Dear colleague,

Two calculations of one critical point can give different fixed-point couplings and still predict the same exponents for your measurements. I derive this below for $\eta$, $\nu$ and the correction exponent $\omega$, and I show that at the upper critical dimension the first two coefficients of the beta function are also independent of the renormalisation scheme. I then work out both statements for the massless symmetric-point scheme.

## Premises

**1. The bare theory.** There is one order-parameter field $\phi_0$ with gradient term $\tfrac12(\nabla\phi_0)^2$, and one interaction of strength $\lambda_0$. The coefficient $\tau_0$ of $\tfrac12\phi_0^2$ is measured from its critical value and is proportional to $T-T_c$. The mass dimension $\varepsilon$ of $\lambda_0$ vanishes at the upper critical dimension $d=d_c$ and is positive below it. With an arbitrary momentum scale $\mu$ I form the dimensionless bare coupling $g_0\propto\lambda_0\mu^{-\varepsilon}$, so that $\mu\,dg_0/d\mu=-\varepsilon g_0$ at fixed $\lambda_0$.

**2. A scheme.** A scheme is a choice of a renormalised coupling $g=g_0+O(g_0^2)$ and of two factors $Z(g)$ and $Y(g)$, each $1+O(g)$, with

$$\phi_0=Z^{1/2}\phi,\qquad \tau_0=Y\tau .$$

These choices may depend on $\varepsilon$. They do not depend on $\tau$, and their dependence on $\mu$ enters through $g_0$. The renormalised one-particle-irreducible vertex functions $\Gamma^{(n)}=Z^{n/2}\Gamma_0^{(n)}$, written in terms of $g$ and $\tau$, are finite as $\varepsilon\to0$ at each order in $g$.

**3. A change of scheme.** A tilde marks a second scheme for the same bare theory at the same $\mu$. Eliminating $g_0$ between the two gives

$$\tilde g=f(g)=g+c_2g^2+c_3g^3+\dots,\qquad \tilde Z=F(g)\,Z,\qquad \tilde Y=H(g)\,Y. \tag{1}$$

I require the series coefficients of $f$, $F$ and $H$ to be finite as $\varepsilon\to0$.

**4. Regularity.** Define, with derivatives taken at fixed bare parameters,

$$\beta(g)=\mu\frac{dg}{d\mu},\qquad \eta(g)=\mu\frac{d\ln Z}{d\mu},\qquad \kappa(g)=\mu\frac{d\ln Y}{d\mu}. \tag{2}$$

For the statements about exponents I assume that $\beta$ has a zero $g_*$ with positive slope. On an interval containing $0$ and $g_*$, the functions $\beta,\eta,\kappa,f,F,H$ are smooth, and $df/dg$, $F$ and $H$ are positive. When $g_*=O(\varepsilon)$ and all quantities are treated as power series in $\varepsilon$, these three equal $1+O(\varepsilon)$ at the fixed point, so they cannot vanish there.

## What you measure

Let $\omega$ be the slope $d\beta/dg$ at $g_*$. Near the fixed point the flow is $\mu\,d(g-g_*)/d\mu=\omega\,(g-g_*)$ to first order, so $g-g_*\propto\mu^{\omega}$, and a coupling in the basin of $g_*$ approaches it as $\mu\to0$. Write $\eta_*=\eta(g_*)$ and $\kappa_*=\kappa(g_*)$. Integrating the last two definitions in (2) along this flow gives

$$Z\propto\mu^{\eta_*}\left[1+O(\mu^\omega)\right],\qquad Y\propto\mu^{\kappa_*}\left[1+O(\mu^\omega)\right].$$

By dimensional analysis, the two-point vertex at $\tau=0$ has the form $\Gamma^{(2)}=p^2h(g,p/\mu)$, and the correlation length at $\tau>0$ has the form $\xi=\mu^{-1}X(g,\tau/\mu^2)$. I assume that $h(g,1)$ and $X(g,1)$ are smooth and positive at $g_*$, and that $2+\kappa_*>0$.

The bare vertex does not depend on $\mu$, so I may choose $\mu=p$. Then

$$\Gamma_0^{(2)}(p)=Z^{-1}p^2h(g,1)\propto p^{2-\eta_*}\left[1+O(p^\omega)\right],$$

which is the inverse of the correlation function at $T_c$. The length $\xi$ does not depend on $\mu$ either, and for it I choose $\mu$ such that $\tau=\mu^2$. Then $\tau_0=Y\mu^2\propto\mu^{2+\kappa_*}$ and $\xi\propto1/\mu$ as $\mu\to0$, so $\xi\propto\tau_0^{-\nu}$ with $\nu=1/(2+\kappa_*)$. The three exponents are therefore

$$\eta_*=\eta(g_*),\qquad \frac1\nu=2+\kappa(g_*),\qquad \omega=\left.\frac{d\beta}{dg}\right|_{g_*}. \tag{3}$$

## The exponents do not depend on the scheme

Apply $\mu\,d/d\mu$ to $\tilde g=f(g)$, to $\ln\tilde Z=\ln Z+\ln F$ and to $\ln\tilde Y=\ln Y+\ln H$. Since $f$, $F$ and $H$ depend on $\mu$ through $g$, the chain rule gives

$$\tilde\beta(\tilde g)=\beta\,\frac{df}{dg},\qquad \tilde\eta(\tilde g)=\eta+\beta\,\frac{d\ln F}{dg},\qquad \tilde\kappa(\tilde g)=\kappa+\beta\,\frac{d\ln H}{dg}, \tag{4}$$

where the right-hand sides are evaluated at $g$.

Because $df/dg$ is finite and nonzero, the first relation says that $\tilde\beta$ vanishes where $\beta$ does and nowhere else in the interval. The fixed point thus moves to $\tilde g_*=f(g_*)$, and its numerical value depends on the scheme.

In the other two relations the added terms are $\beta$ times a function that is finite by premise 4. They vanish at the fixed point, so $\tilde\eta(\tilde g_*)=\eta(g_*)$ and $\tilde\kappa(\tilde g_*)=\kappa(g_*)$.

For the slope, differentiate the first relation with $d/d\tilde g=(df/dg)^{-1}d/dg$:

$$\frac{d\tilde\beta}{d\tilde g}=\frac{d\beta}{dg}+\beta\,\frac{d^2f/dg^2}{df/dg}.$$

The last term again vanishes at $g_*$. With (3) we have the first result,

$$\boxed{\tilde\omega=\omega,\qquad\tilde\eta_*=\eta_*,\qquad\tilde\nu=\nu.} \tag{5}$$

The condition on $df/dg$ cannot be dropped. At fixed $\varepsilon$, take $f=g-g^2/g_*+g^3/(3g_*^2)$, whose derivative $(1-g/g_*)^2$ vanishes at the fixed point. Then $\tilde g-\tilde g_*=(g-g_*)^3/(3g_*^2)\propto\mu^{3\omega}$, and the slope of $\tilde\beta$ is $3\omega$.

## Two beta coefficients at the critical dimension

Since $g=g_0+O(g_0^2)$, the beta function of any scheme begins with $-\varepsilon g$:

$$\beta=-\varepsilon g+b_2g^2+b_3g^3+b_4g^4+\dots$$

Write $\tilde\beta$ in the same way with coefficients $\tilde b_n$, and expand both sides of $\tilde\beta(f(g))=\beta\,df/dg$ in $g$. The left side is

$$-\varepsilon g+(\tilde b_2-\varepsilon c_2)g^2+(\tilde b_3+2c_2\tilde b_2-\varepsilon c_3)g^3+\dots,$$

and the right side is

$$-\varepsilon g+(b_2-2\varepsilon c_2)g^2+(b_3+2c_2b_2-3\varepsilon c_3)g^3+\dots$$

The terms in $g^2$ fix $\tilde b_2$. Inserting it into the terms in $g^3$ cancels $2c_2b_2$ and fixes $\tilde b_3$:

$$\tilde b_2=b_2-\varepsilon c_2,\qquad \tilde b_3=b_3+2\varepsilon\,(c_2^2-c_3). \tag{6}$$

By premise 3, $c_2$ and $c_3$ stay finite as $\varepsilon\to0$. This gives the second result,

$$\boxed{\tilde b_2=b_2,\qquad\tilde b_3=b_3\qquad\text{at }d=d_c.}$$

Below $d_c$, equation (6) shows that both coefficients can change with the scheme. At $d_c$ the invariance stops at the next order, where the terms in $g^4$ read

$$\tilde b_4+3c_2b_3+(c_2^2+2c_3)b_2=b_4+2c_2b_3+3c_3b_2,$$

so that

$$\tilde b_4=b_4-c_2b_3+(c_3-c_2^2)\,b_2\qquad(\varepsilon=0). \tag{7}$$

If $b_2\ne0$, a suitable $c_3$ gives $\tilde b_4$ any value you like.

When you compare two calculations, first bring their couplings to the same leading normalisation, as (1) presupposes. A rescaling $\tilde g=kg$ turns $b_2$ into $b_2/k$ and $b_3$ into $b_3/k^2$, and leaves the ratio $b_3/b_2^2$ unchanged.

The two invariant coefficients govern the slow flow at $d_c$. With $\Lambda=\ln(\mu_0/\mu)$ for a fixed starting scale $\mu_0$, we have $d(1/g)/d\Lambda=b_2+b_3g+O(g^2)$. For $b_2>0$ and a small positive starting coupling, the first term gives $g\simeq1/(b_2\Lambda)$ at large $\Lambda$. Putting this into the second term and integrating gives

$$\frac1g=b_2\Lambda+\frac{b_3}{b_2}\ln\Lambda+O(1).$$

A change of scheme gives $1/\tilde g=1/g-c_2+O(g)$, which alters the bounded remainder and neither of the growing terms.

## Illustration: the symmetric point against minimal subtraction

I take as a model the one-component Euclidean theory with interaction $\lambda_0\phi_0^4/4!$ in $d=4-\varepsilon$ dimensions. It is treated at $\tau_0=0$, through two loops, in dimensional regularisation, where massless tadpoles vanish. I normalise the bare coupling as

$$g_0=\lambda_0\,\mu^{-\varepsilon}(4\pi)^{-d/2}e^{-\gamma_E\varepsilon/2},$$

with $\gamma_E$ Euler's constant.

### The symmetric-point conditions

Four incoming momenta sum to zero and have $p_i^2=\mu^2$. The invariants $s=(p_1+p_2)^2$, $t=(p_1+p_3)^2$ and $u=(p_1+p_4)^2$ then add up to $4\mu^2$, and the symmetric point is

$$s=t=u=\tfrac43\mu^2 .$$

Three conditions define the tilde scheme. First, $\partial\tilde\Gamma^{(2)}/\partial p^2=1$ at $p^2=\mu^2$. Second, $\tilde\Gamma^{(4)}=(\lambda_0/g_0)\,\tilde g$ at the symmetric point. Third, the two-point vertex with one insertion of $\tfrac12\phi^2$, which renormalises as $\tilde\Gamma^{(2,1)}=\tilde Z\tilde Y\Gamma_0^{(2,1)}$, equals $1$ when its legs carry $p_1$ and $p_2$ of the symmetric point.

### The integrals

Feynman parametrisation gives the standard massless integral, continued analytically in $d$:

$$\lambda_0\int\frac{d^dk}{(2\pi)^d}\frac{1}{(k^2)^m\,[(k+p)^2]^n}=g_0\,\mu^\varepsilon\,G(m,n)\,(p^2)^{d/2-m-n},$$

$$G(m,n)=e^{\gamma_E\varepsilon/2}\,\frac{\Gamma(\frac d2-m)\,\Gamma(\frac d2-n)\,\Gamma(m+n-\frac d2)}{\Gamma(m)\,\Gamma(n)\,\Gamma(d-m-n)}.$$

Expanding the gamma functions yields

$$G(1,1)=\frac2\varepsilon+2+O(\varepsilon),\qquad G(1,1+\tfrac\varepsilon2)=\frac1\varepsilon+\frac32+O(\varepsilon),\qquad G(1,\tfrac\varepsilon2)=-\frac14+O(\varepsilon).$$

Three integrals occur, which I quote without their powers of $g_0$. The first is the one-loop bubble at squared momentum $4\mu^2/3$:

$$J=G(1,1)\left(\tfrac43\right)^{-\varepsilon/2}=\frac2\varepsilon+\ell+O(\varepsilon),\qquad \ell=2-\ln\tfrac43 .$$

The second is the nested two-loop vertex diagram, a bubble whose integrand carries the extra factor $G(1,1)\,|k+q|^{-\varepsilon}$ from an inner bubble, with $q$ an external momentum. Replacing $|k+q|^{-\varepsilon}$ by $|k|^{-\varepsilon}$ changes the outer integral by a convergent integral of order $\varepsilon$. Multiplied by the simple pole of $G(1,1)$, this change is finite, so the poles are those of

$$K=G(1,1)\,G(1,1+\tfrac\varepsilon2)\left(\tfrac43\right)^{-\varepsilon}+O(1)=\frac2{\varepsilon^2}+\frac{2\ell+1}{\varepsilon}+O(1).$$

The third is the sunset diagram of the two-point vertex, which is proportional to $(p^2)^{1-\varepsilon}$. Its derivative with respect to $p^2$ at $p^2=\mu^2$ is

$$D=(1-\varepsilon)\,G(1,1)\,G(1,\tfrac\varepsilon2)=-\frac1{2\varepsilon}+O(1).$$

The constant $\ell$, which records the choice of subtraction point, drops out of the pole of the combination

$$\tfrac12J^2-K=-\frac1\varepsilon+O(1). \tag{8}$$

### The symmetric-point functions

By Wick's theorem, each of the three channels of the four-point vertex contains a bubble of weight $\tfrac12$, a chain of two bubbles of weight $\tfrac14$, and two nested diagrams of weight $\tfrac12$ each. The insertion vertex contains a bubble, a chain and a nested diagram with weights $\tfrac12$, $\tfrac14$ and $\tfrac12$, and the sunset has weight $\tfrac16$. At the subtraction points,

$$\Gamma_0^{(4)}/\lambda_0=1-\tfrac32Jg_0+3\left(\tfrac14J^2+K\right)g_0^2,$$

$$\Gamma_0^{(2,1)}=1-\tfrac12Jg_0+\left(\tfrac14J^2+\tfrac12K\right)g_0^2,\qquad \frac{\partial\Gamma_0^{(2)}}{\partial p^2}=1-\tfrac16Dg_0^2 .$$

To this order the three conditions give

$$\ln\tilde Z=\tfrac16Dg_0^2,\qquad \ln\tilde Y=\tfrac12Jg_0-\left(\tfrac18J^2+\tfrac12K+\tfrac16D\right)g_0^2,$$

$$\tilde g=g_0-Ag_0^2+Bg_0^3,\qquad A=\tfrac32J,\qquad B=3\left(\tfrac14J^2+K\right)+\tfrac13D. \tag{9}$$

Now apply $\mu\,d/d\mu=-\varepsilon g_0\,d/dg_0$ and eliminate $g_0=\tilde g+A\tilde g^2+2\left(A^2-\tfrac12B\right)\tilde g^3$. The result is

$$\tilde\beta=-\varepsilon\tilde g+\varepsilon A\tilde g^2+2\varepsilon(A^2-B)\tilde g^3,\qquad \tilde\eta=-\tfrac13\varepsilon D\tilde g^2,$$

$$\tilde\kappa=-\tfrac12\varepsilon J\tilde g-\varepsilon\left(\tfrac12J^2-K-\tfrac13D\right)\tilde g^2 .$$

By (8), $A^2-B=3(\tfrac12J^2-K)-\tfrac13D=-17/(6\varepsilon)+O(1)$. Counting $\tilde g$ as of order $\varepsilon$, I keep $\tilde\beta$ through third order and the other two functions through second order:

$$\tilde\beta=-\varepsilon\tilde g+\left(3+\tfrac32\ell\varepsilon\right)\tilde g^2-\tfrac{17}3\tilde g^3,\qquad \tilde\eta=\tfrac16\tilde g^2,\qquad \tilde\kappa=-\left(1+\tfrac12\ell\varepsilon\right)\tilde g+\tfrac56\tilde g^2. \tag{10}$$

### The minimal functions

For the scheme without a tilde I take modified minimal subtraction, in which $g_0/g$, $Z$ and $Y$ are each $1$ plus pure poles in $\varepsilon$. Inserting $g_0=g+z_2g^2+z_3g^3$ into (9) gives

$$\tilde g=g+(z_2-A)g^2+\left[z_3-z_2^2+(A-z_2)^2+B-A^2\right]g^3 .$$

The coupling $\tilde g$ is the value of a renormalised vertex, so these coefficients must be finite. This fixes $z_2=3/\varepsilon$ and $z_3-z_2^2=-17/(6\varepsilon)$. Likewise $\ln Z$ and $\ln Y$ are the pole parts of $\ln\tilde Z$ and $\ln\tilde Y$ written in terms of $g$:

$$\ln Z=-\frac{g^2}{12\varepsilon},\qquad \ln Y=\frac g\varepsilon+\left(\frac3{2\varepsilon^2}-\frac5{12\varepsilon}\right)g^2 .$$

With $\beta=-\varepsilon g_0/(dg_0/dg)$, $\eta=\beta\,d\ln Z/dg$ and $\kappa=\beta\,d\ln Y/dg$, we obtain

$$\beta=-\varepsilon g+3g^2-\tfrac{17}3g^3,\qquad\eta=\tfrac16g^2,\qquad\kappa=-g+\tfrac56g^2. \tag{11}$$

The finite remainders are the change of scheme (1). At $\varepsilon\to0$ they are

$$c_2=-\tfrac32\ell,\qquad F=1+O(g^2),\qquad H=1+\tfrac12\ell g+O(g^2).$$

At $\varepsilon=0$ both (10) and (11) have $b_2=3$ and $b_3=-17/3$. Away from four dimensions the quadratic coefficients differ by $-\varepsilon c_2$, as (6) requires.

### Fixed points and exponents

Solving $\beta/g=0$ by iteration gives $g_*=\varepsilon/b_2-b_3\varepsilon^2/b_2^3+O(\varepsilon^3)$. Through second order the two fixed points are

$$g_*=\frac\varepsilon3+\frac{17}{81}\varepsilon^2,\qquad \tilde g_*=\frac\varepsilon3+\left(\frac{17}{81}-\frac\ell6\right)\varepsilon^2. \tag{12}$$

Using the fixed-point condition to eliminate $b_2$ from the slope gives, in either scheme,

$$\omega=\varepsilon+b_3g_*^2+2b_4g_*^3+\dots \tag{13}$$

Through order $\varepsilon^2$, both $\omega$ and $\eta_*$ are therefore determined by the common leading term $\varepsilon/3$ of the fixed points. In $\tilde\kappa(\tilde g_*)$, the shift of the fixed point contributes $+\ell\varepsilon^2/6$ and the altered linear coefficient contributes $-\ell\varepsilon^2/6$. These cancel, and through second order both schemes give

$$\omega=\varepsilon-\frac{17}{27}\varepsilon^2,\qquad\eta_*=\frac{\varepsilon^2}{54},\qquad\frac1\nu=2-\frac\varepsilon3-\frac{19}{162}\varepsilon^2. \tag{14}$$

### Numbers

The symmetric point has $\ell=$ 1.712 and $c_2=$ −2.568. The coefficient of $\varepsilon^2$ in (12) is 0.210 in minimal subtraction and −0.0755 at the symmetric point, so even its sign depends on the scheme.

Take $\varepsilon=$ 0.1. The series (12) give $g_*=$ 0.03543 and $\tilde g_*=$ 0.03258. For both schemes, (14) gives $\omega=$ 0.09370, $\eta_*=$ 1.85 × 10⁻⁴ and $\nu=$ 0.50878.

If you instead find the smallest positive zeros of the truncated beta functions in (10) and (11) numerically and insert them in (3) without re-expanding, you obtain these values:

| Quantity | Minimal subtraction, (11) | Symmetric point, (10) |
|---|---|---|
| Quadratic coefficient of the beta function | 3.000 | 3.257 |
| Fixed-point coupling | 0.03575 | 0.03255 |
| $\omega$ | 0.09276 | 0.09400 |
| $\eta_*$ | 2.13 × 10⁻⁴ | 1.77 × 10⁻⁴ |
| $\nu$ | 0.50882 | 0.50876 |

The exponents in the two columns share the expansion (14), so they differ from order $\varepsilon^3$ on, which is beyond the order kept. For $\omega$ the gap is 0.00124. By (12) and (13), its leading term is $\tfrac{17}{27}\ell\varepsilon^3=$ 0.00108.

The terms dropped from the beta functions remove this leading gap. By (6) and (7), they add to $\tilde\omega-\omega$ in (13) the amount

$$\frac29(c_2^2-c_3)\,\varepsilon^3+\frac2{27}\left[-c_2b_3+3(c_3-c_2^2)\right]\varepsilon^3=-\frac2{27}c_2b_3\,\varepsilon^3=-\frac{17}{27}\ell\,\varepsilon^3,$$

whatever the value of $c_3$.

Finally, treat the polynomials (11) as given functions and carry them through (4) with $f=g+c_2g^2$, $F=1$ and $H=1+\tfrac12\ell g$, dropping nothing. The derivative $df/dg$ falls from $1$ at the origin to 0.816 at the fixed point, so premise 4 holds. The zero of the beta function moves from 0.03575 to 0.03246, and there you find $\omega=$ 0.09276, $\eta_*=$ 2.13 × 10⁻⁴ and $\nu=$ 0.50882. These equal the minimal-subtraction entries of the table, as (5) requires.

The zero moves but the slope there stays the same: plotted at $\varepsilon=$ 0.1, each against its own coupling, the minimal beta function (11) and its image under (4) cross the axis at $g_*$ and $f(g_*)$, both with $\omega=$ 0.09276. The truncated symmetric-point function (10) lies almost on top of the image. Its slightly larger slope at the fixed point, 0.09400, comes from the truncation.

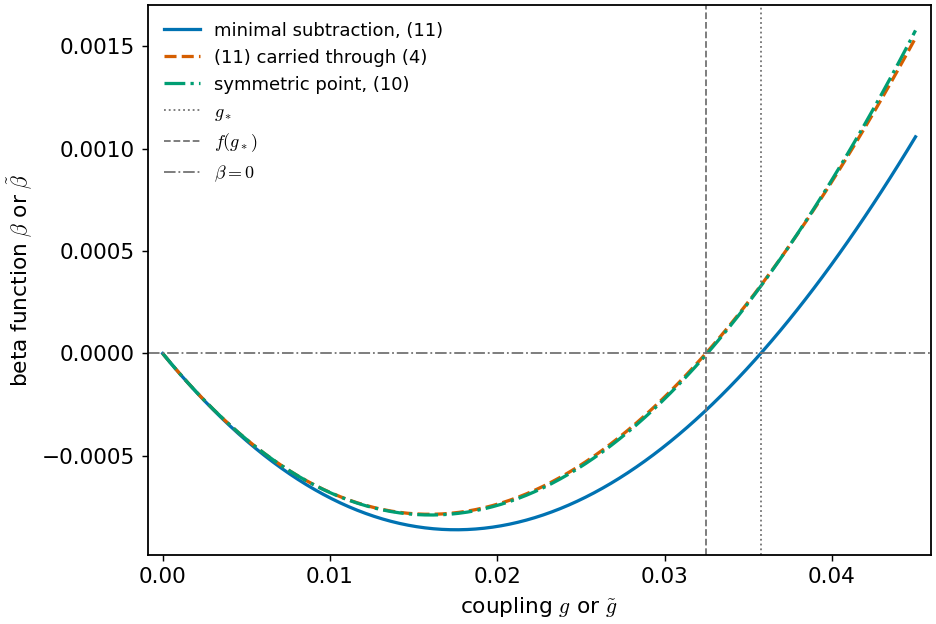

